# Appendix: The kinetic Monte Carlo clock and the capture rate of a lattice trap

A kinetic Monte Carlo simulation of annealing moves interstitials by single hops, whereas a rate-equation model uses a diffusion coefficient $D$ and a capture coefficient $k$. This appendix derives the event clock from the event rates, shows that it reproduces the master equation, then obtains $D$ and $k$ from the hop rate. It ends with capture and emission by $\{311\}$ defects in a model crystal.

## 1. Premises and conventions

**Events.** The system occupies discrete states. In state $s$ the possible events $i=1,\dots,m$ have rates $r_i(s)$, which stay constant until an event changes the state. Their sum is $R(s)=\sum_i r_i(s)$. All sums $R(s)$ are positive and lie below a common finite bound $R_{\max}$.

**Lattice.** Free interstitials move on a simple cubic lattice of spacing $a$, with one site per volume $a^3$. Each hops to each of its six nearest neighbours at rate $\nu/6$, so that $\nu$ is its total hop rate. Free interstitials do not interact, and a site may hold several of them. The mean number per site is $p=ca^3$, where $c$ is the concentration.

**Defects.** Each $\{311\}$ defect is immobile and is represented by one active site. An interstitial that hops onto this site is captured at once. The defect keeps at least one bound interstitial ready to leave. Emission places an interstitial on each of the six neighbouring sites at rate $\varepsilon/6$, with $\varepsilon$ independent of the defect size.

**Surroundings.** For the capture problem, one defect lies in an infinite lattice, the occupation far away is $p_\infty=c_\infty a^3$, and the mean occupation is steady.

Lattice positions are written as integer vectors $x$, in units of $a$. The symbol $e$ denotes any of the six unit steps.

## 2. The rejection-free clock

### Waiting time and choice of event

Let $S(t)$ be the probability that no event has occurred during a time $t$ after entry into state $s$. In a short interval $dt$ the probability of an event is $R\,dt$, hence

$$\frac{dS}{dt}=-RS,\qquad S(0)=1,\qquad S(t)=e^{-Rt}.$$

The probability that the first event falls between $t$ and $t+dt$ and is of type $i$ is the survival probability times $r_i\,dt$. The joint density is therefore

$$f_i(t)=r_i e^{-Rt}=\left(\frac{r_i}{R}\right)\left(Re^{-Rt}\right).$$

This product shows two things. The type of event has probability $r_i/R$, and the waiting time has the exponential density $Re^{-Rt}$. The two are independent, so they can be drawn from separate random numbers.

### Sampling rule

Let $u$ and $w$ be independent and uniformly distributed between 0 and 1. Set

$$\Delta t=-\frac{\ln u}{R}.$$

Because $-\ln u>Rt$ is equivalent to $u<e^{-Rt}$, the probability of $\Delta t>t$ is $e^{-Rt}$, as required. The mean step follows from

$$\langle\Delta t\rangle=-\frac1R\int_0^1\ln u\,du=\frac1R.$$

For the event, form the cumulative sums $C_i=r_1+\dots+r_i$ with $C_0=0$, and choose the $i$ for which $C_{i-1}\le wR<C_i$. The admissible interval of $w$ has length $r_i/R$, which is the required probability. Every draw yields an event, so no draw is rejected. After the event the rates are updated and the rule is repeated.

### Recovery of the master equation

It remains to show that repeated use of this rule reproduces the master equation. If the current wait has already lasted a time $t$, the probability that it lasts a further time $h$ is

$$\frac{e^{-R(t+h)}}{e^{-Rt}}=e^{-Rh}.$$

The remaining wait thus has the same law whatever the time already spent in the state. Given state $s$ at any time, the probability that an event occurs within $h$ and that the first one is $i$ equals

$$\frac{r_i}{R}\left(1-e^{-Rh}\right)=r_ih+O(h^2).$$

Two or more events within $h$ require two successive waits shorter than $h$. Each has conditional probability at most $R_{\max}h$, so together they have probability at most $(R_{\max}h)^2$.

Let $W_{ss'}$ be the total rate of events that lead from $s'$ to $s\neq s'$, and let $P_s(t)$ be the probability of state $s$. Every event changes the state. Collecting terms gives

$$P_s(t+h)=P_s(t)\left[1-R(s)h\right]+h\sum_{s'\ne s}W_{ss'}P_{s'}(t)+O(h^2).$$

Subtracting $P_s(t)$, dividing by $h$ and letting $h\to0$ yields

$$\frac{dP_s}{dt}=\sum_{s'\neq s}W_{ss'}P_{s'}-R(s)P_s .$$

This is the master equation. With bounded rates its solution for a given initial distribution is unique. The probabilities generated by the sampling rule are therefore the solution of the master equation, with no time-discretisation error.

## 3. From hop rate to diffusion coefficient

Let $\mathbf r$ be the displacement of one free interstitial from its starting point. A hop by $a\mathbf e$ changes the squared displacement by

$$|\mathbf r+a\mathbf e|^2-|\mathbf r|^2=2a\,\mathbf r\cdot\mathbf e+a^2 .$$

The six directions are equally likely, and their unit vectors sum to zero. The first term then averages to zero, and hops at total rate $\nu$ give

$$\frac{d\langle r^2\rangle}{dt}=\nu a^2,\qquad \langle r^2\rangle=\nu a^2t .$$

In the continuum, $\partial c/\partial t=D\nabla^2c$ for a normalised distribution starting at one point. Multiplication by $r^2$ and two integrations by parts give $d\langle r^2\rangle/dt=6D$, because $\nabla^2r^2=6$ in three dimensions. Equating the two rates,

$$\boxed{D=\frac{\nu a^2}{6}}$$

The same coefficient governs the decay of long-wavelength concentration modes. A lattice mode with wavevector $\mathbf q$ decays at the rate

$$\nu\left[1-\frac13\sum_{j=1}^3\cos(q_ja)\right]=\frac{\nu a^2}{6}|\mathbf q|^2+O(|\mathbf q|^4),$$

whose leading term is the continuum rate $D|\mathbf q|^2$.

## 4. Capture by a single site

### The steady equation

Consider first a defect that captures without emission. Let $M$ be the average over nearest neighbours,

$$(Mp)(x)=\frac16\sum_e p(x+e).$$

The free occupation of the active site is zero, $p(0)=0$, because an arrival is removed at once. At every other site the steady balance of arrivals and departures reads

$$\nu\left[(Mp)(x)-p(x)\right]=0,\qquad x\neq0.$$

The capture rate is the total rate of hops onto the active site,

$$J=\frac{\nu}{6}\sum_e p(e)=\nu(Mp)(0).$$

Since $p(0)=0$, both statements combine into one equation on the whole lattice:

$$(1-M)p(x)=-\frac{J}{\nu}\,\delta_{x,0}.$$

### The lattice Green function

Define

$$\lambda(\theta)=\frac{\cos\theta_1+\cos\theta_2+\cos\theta_3}{3},\qquad G(x)=\int_{[-\pi,\pi]^3}\frac{d^3\theta}{(2\pi)^3}\,\frac{\cos(\theta\cdot x)}{1-\lambda(\theta)} .$$

On $[-\pi,\pi]$ one has $1-\cos\theta_j\ge2\theta_j^2/\pi^2$, hence $1-\lambda\ge2|\theta|^2/(3\pi^2)$. The integrand is thus bounded by a multiple of $|\theta|^{-2}$, which is integrable in three dimensions. The Riemann–Lebesgue lemma then gives $G(x)\to0$ far from the origin.

Averaging $\cos(\theta\cdot x)$ over the six neighbours multiplies it by $\lambda(\theta)$. The factor $1-\lambda$ cancels, and

$$(1-M)G(x)=\int_{[-\pi,\pi]^3}\frac{d^3\theta}{(2\pi)^3}\cos(\theta\cdot x)=\delta_{x,0}.$$

The steady occupation is therefore

$$p(x)=p_\infty-\frac{J}{\nu}G(x).$$

It satisfies the lattice equation and has the required value far away. It is also the unique solution with $p(0)=0$. The difference of two such solutions vanishes at the origin and at infinity, and equals its neighbour average at all other sites. If it were positive somewhere, it would have a positive maximum. All neighbours of a maximum site would share the maximum value, and repetition along a path to the origin would contradict the zero there. The same argument excludes negative values.

### The rate constant

Write $G_0=G(0)$. The condition $p(0)=0$ gives $J=\nu p_\infty/G_0$. With $p_\infty=c_\infty a^3$ and the definition $J=kc_\infty$,

$$\boxed{k=\frac{\nu a^3}{G_0}}$$

The factor $1/G_0$ accounts for the depletion around the trap. To see this, evaluate $(1-M)G=\delta$ at the origin. All six neighbours are equivalent by symmetry, so

$$G(e)=G_0-1,\qquad p(e)=p_\infty\left(1-\frac{G_0-1}{G_0}\right)=\frac{p_\infty}{G_0}.$$

The neighbours feed the trap at total rate $\nu p(e)$, which again equals $J$.

### The value of $G_0$

With $1/(1-\lambda)=\int_0^\infty e^{-s(1-\lambda)}ds$ and

$$\frac1{2\pi}\int_{-\pi}^{\pi}e^{z\cos\theta}d\theta=I_0(z),$$

where $I_0$ is the modified Bessel function, the three angular integrals factorise. All integrands are positive, so the order of integration may be exchanged:

$$G_0=\int_0^\infty e^{-s}\left[I_0(s/3)\right]^3ds .$$

This is Watson's integral for the simple cubic lattice. Its closed form is

$$G_0=\frac{\sqrt6}{32\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right),$$

with the value 1.5164.

## 5. The equivalent capture radius

Since $\nu=6D/a^2$, the lattice rate constant becomes

$$k=\frac{6}{G_0}\,Da,$$

where the factor $6/G_0$ is 3.96.

In the continuum description, the defect is an absorbing sphere of radius $r_{\rm c}$ with $c(r_{\rm c})=0$ and $c\to c_\infty$ far away. The steady, spherically symmetric solution of $\nabla^2c=0$ is

$$c(\rho)=c_\infty\left(1-\frac{r_{\rm c}}{\rho}\right),$$

and the inward flow through a sphere of radius $\rho$ is

$$4\pi\rho^2D\frac{dc}{d\rho}=4\pi r_{\rm c}Dc_\infty .$$

The continuum rate constant is thus $4\pi r_{\rm c}D$. Equality with the lattice value requires

$$\boxed{r_{\rm c}=\frac{3a}{2\pi G_0}}$$

or $r_{\rm c}/a=$ 0.315. If the lattice spacing itself were inserted as the radius, the continuum rate would exceed the lattice rate by the factor $2\pi G_0/3=$ 3.18.

### Change of the capture rule

The radius belongs to the stated capture rule. Suppose instead that an interstitial is captured as soon as it reaches one of the six neighbours of the defect site. The occupation outside this shell is then

$$p(x)=p_\infty\left[1-\frac{G(x)}{G_0-1}\right],$$

because this expression vanishes on all six neighbours, tends to $p_\infty$ far away, and obeys the steady equation outside.

Each shell site has five outer neighbours. One lies two steps along the axis, at a site of type $(2,0,0)$, and four are of type $(1,1,0)$. Summing the inward hops over the six shell sites gives the capture rate

$$J_{\rm sh}=\nu\left[p(2,0,0)+4p(1,1,0)\right].$$

The equation $(1-M)G=0$ at a shell site reads $6(G_0-1)=G_0+G(2,0,0)+4G(1,1,0)$. Substitution leads to

$$J_{\rm sh}=\nu p_\infty\left[5-\frac{6(G_0-1)-G_0}{G_0-1}\right]=\frac{\nu p_\infty}{G_0-1}.$$

The equivalent radius becomes $3a/[2\pi(G_0-1)]$, or 0.925 lattice spacings. A rate-equation model must therefore take its radius from the same capture rule as the hopping simulation. The single-site rule is used below.

## 6. Emission and recapture

Now let the defect also emit. At each site other than the origin, the steady balance contains an additional source $\varepsilon/6$ if that site is a neighbour of the defect. This source has the same form as hops out of a site with occupation $\varepsilon/\nu$. Define an auxiliary field $\tilde p$ that equals $p$ away from the origin and has

$$\tilde p(0)=\frac{\varepsilon}{\nu}.$$

Then $(1-M)\tilde p=0$ for all $x\neq0$. The net capture rate is arrivals minus emissions,

$$J_{\rm net}=\frac{\nu}{6}\sum_e p(e)-\varepsilon=\nu\left[(M\tilde p)(0)-\tilde p(0)\right].$$

The Green-function solution is therefore $\tilde p(x)=p_\infty-(J_{\rm net}/\nu)G(x)$. Its value at the origin fixes the net rate:

$$J_{\rm net}=\frac{\nu p_\infty-\varepsilon}{G_0}=kc_\infty-\frac{\varepsilon}{G_0}.$$

With $c_\infty=0$, the defect loses interstitials at the net rate $\varepsilon/G_0$, although individual emission jumps occur at rate $\varepsilon$. The difference is recapture. A hopping simulation that follows emitted interstitials needs the jump rate $\varepsilon$, since its trajectories already contain the returns. A rate equation without explicit returns needs $\varepsilon/G_0$.

The net rate can also be written as

$$\boxed{J_{\rm net}=k\,(c_\infty-c^*),\qquad c^*=\frac{\varepsilon}{\nu a^3}}$$

The factor $G_0$ cancels from the balance concentration $c^*$, because it reduces capture and emission equally. If the barrier for emission exceeds the migration barrier by a binding energy $E_{\rm b}$ and the prefactors are equal, then

$$\varepsilon=\nu e^{-E_{\rm b}/k_{\rm B}T},\qquad c^*=\frac{e^{-E_{\rm b}/k_{\rm B}T}}{a^3}.$$

## 7. Illustration: $\{311\}$ defects at the annealing temperature

The temperature is 800 °C. With 0 °C at 273.15 K, this is 1073.15 K. The model crystal has an assumed lattice spacing $a=$ 0.25 nm. Its hop rate is taken as $\nu=\nu_0e^{-E_{\rm m}/k_{\rm B}T}$, with an assumed prefactor $\nu_0=$ 10¹³ s⁻¹ and an assumed migration energy $E_{\rm m}=$ 0.8 eV. The assumed binding energy is $E_{\rm b}=$ 1.9 eV. The results below belong to this model.

A periodic cubic box of edge 200 nm contains 50 free interstitials and 20 defects. The capture rates of the defects are taken as additive, each defect seeing the mean free concentration of the box as $c_\infty$.

**Transport and capture.** The formulas derived above give:

| Quantity | Formula | Value |
|---|---|---|
| Hop rate | $\nu=\nu_0e^{-E_{\rm m}/k_{\rm B}T}$ | 1.75 × 10⁹ s⁻¹ |
| Diffusion coefficient | $D=\nu a^2/6$ | 1.82 × 10⁻⁷ cm²/s |
| Capture coefficient | $k=\nu a^3/G_0$ | 1.80 × 10⁻¹⁴ cm³/s |
| Equivalent radius | $r_{\rm c}=3a/(2\pi G_0)$ | 0.0787 nm |
| Emission jump rate per defect | $\varepsilon=\nu e^{-E_{\rm b}/k_{\rm B}T}$ | 2.09 s⁻¹ |
| Net emission rate at $c_\infty=0$ | $\varepsilon/G_0$ | 1.38 s⁻¹ |

**Clock.** With $N_{\rm f}$ free interstitials and $N_{\rm d}$ defects, the total event rate is

$$R=N_{\rm f}\nu+N_{\rm d}\varepsilon,$$

which equals 8.75 × 10¹⁰ s⁻¹. The mean time step $1/R$ is 1.14 × 10⁻¹¹ s. A random number $u=$ 0.25 advances the clock by $-\ln u/R=$ 1.58 × 10⁻¹¹ s. The next event is an emission jump with probability $N_{\rm d}\varepsilon/R=$ 4.78 × 10⁻¹⁰; otherwise it is a hop of a free interstitial.

**Net capture.** The free concentration is $c_\infty=N_{\rm f}/L^3=$ 6.25 × 10¹⁵ cm⁻³, and the balance concentration is $c^*=$ 7.64 × 10¹³ cm⁻³. Since $c_\infty>c^*$, the defects grow. Their combined net capture rate is

$$N_{\rm d}k(c_\infty-c^*),$$

or 2230 s⁻¹. Its inverse, the time per net captured interstitial at this concentration, is 0.449 ms. Dividing the total event rate by the net capture rate gives 3.93 × 10⁷ simulated events per net captured interstitial.

Temperature is varied in the plot of the balance concentration $c^*$, with $E_{\rm b}=$ 1.9 eV, $a=$ 0.25 nm and the free concentration $c_\infty$ of the box held fixed. The curve rises steeply and meets $c_\infty$ at 1093 °C. Below this temperature the defects grow at the given free concentration, and above it they lose interstitials.

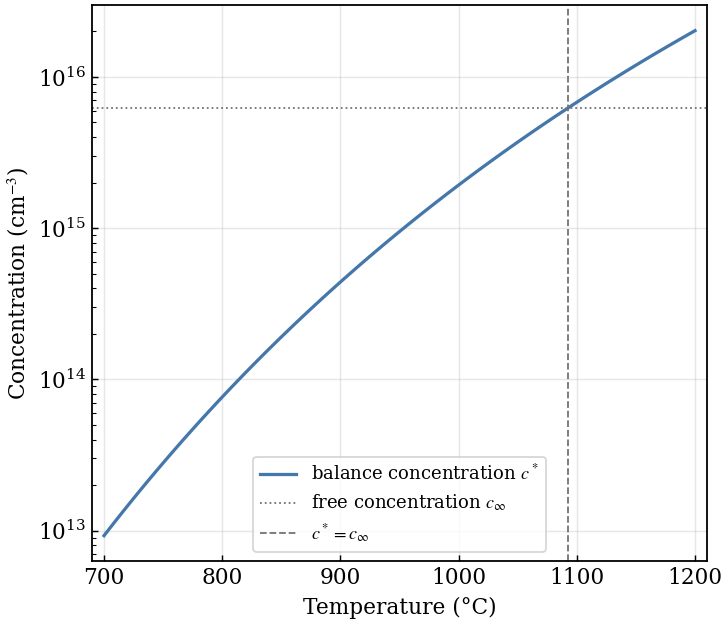

